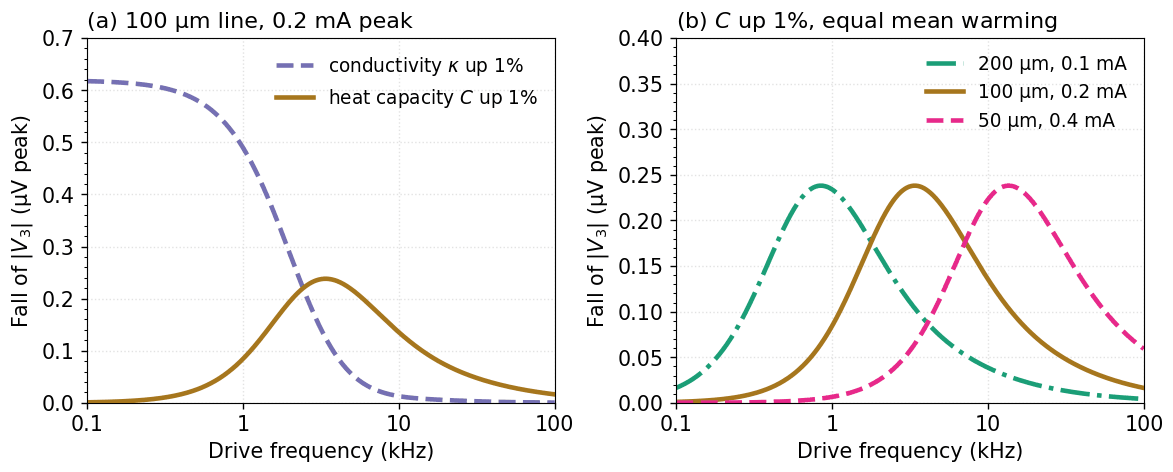

A suspended tungsten film line in vacuum carries a sinusoidal current. It warms and cools twice per period, and its oscillating resistance produces a voltage of amplitude $|V_3|$ at three times the drive frequency. The curves, calculated from a heat-flow model with rough film values and ideally cold ends, show how far $|V_3|$ falls when one thermal property rises by 1%.

**1. You want the conductivity $\kappa$ of the 100 µm line to 1%, but know its heat capacity $C$ only to 10%. How fast may you drive it?**

The error passed on to $\kappa$ is the error in $C$ times the ratio of the two curves in panel (a), solid over dashed. That ratio must stay below one tenth. Moving right from 0.1 kHz, you reach this limit a little below 0.8 kHz, where the dashed curve has already left its plateau but still stands above 0.5 µV. Slower driving is safer: the temperature then follows the heating almost without lag, and stored heat hardly matters.

**2. Your electronics work best at a 2 kHz drive. What line length puts the greatest response to $C$ there?**

In panel (b), each halving of the length moves the crest up in frequency by a factor of four, because the time for heat to diffuse out grows as length squared. Read the crest frequency $f_\mathrm{p}$ of the solid curve and scale from it:

$$L = 100\ \text{µm}\,\sqrt{\frac{f_\mathrm{p}}{2\ \text{kHz}}} \approx 130\ \text{µm}.$$

To keep the crest height, scale the current inversely with length, to about 0.15 mA. This preserves both the voltage across the line and its mean warming, as in the three cases drawn.

**3. You must drive at 1.8 kHz, where the 200 µm and 100 µm curves cross in panel (b). You want $C$, and $\kappa$ is known to 5%. Which line do you choose?**

Both lose about 0.18 µV per 1% of $C$, so the decision rests on how strongly $\kappa$ interferes. For the 100 µm line, panel (a) gives a $\kappa$ response of about 0.32 µV at 1.8 kHz. The 5% uncertainty therefore becomes

$$5\% \times \frac{0.32}{0.18} \approx 9\%$$

in $C$.

The 200 µm line has no $\kappa$ curve of its own, but the fourfold shift supplies one: at 1.8 kHz it behaves like the 100 µm line at 7.2 kHz. There the dashed curve in panel (a) has dropped to about 0.03 µV, and the error in $C$ is below 1%. Choose the longer line. The crossing joins the rising side of one curve to the falling side of the other, and the falling side is where conduction to the ends has lost most of its influence.

**4. Now $\kappa$ is known exactly, and you want $C$ from the 100 µm line. Do you drive at the crest or at 10 kHz?**

It depends on which error dominates.

If it is a fixed voltage noise, choose the crest. The response there is about 0.24 µV per 1%, against 0.14 µV at 10 kHz.

If it is an error in amplifier gain, you need the size of the signal itself, which panel (a) also contains. Raising $\kappa$ and $C$ together by 1% leaves the diffusion time unchanged and simply shrinks the temperature swing by 1%. The two curves therefore add up to about 1% of $|V_3|$:

- **Crest:** $0.24 + 0.12 = 0.36$ µV, so $|V_3| \approx 36$ µV. A 1% gain error shifts $C$ by $0.36/0.24 = 1.5\%$.
- **10 kHz:** $0.14 + 0.01 = 0.15$ µV, so $|V_3| \approx 15$ µV. The same gain error shifts $C$ by $0.15/0.14 \approx 1.1\%$.

A gain-limited measurement is thus better at 10 kHz, although its signal is less than half as large. The same holds for a small error in the temperature coefficient of resistance, which also scales the whole signal.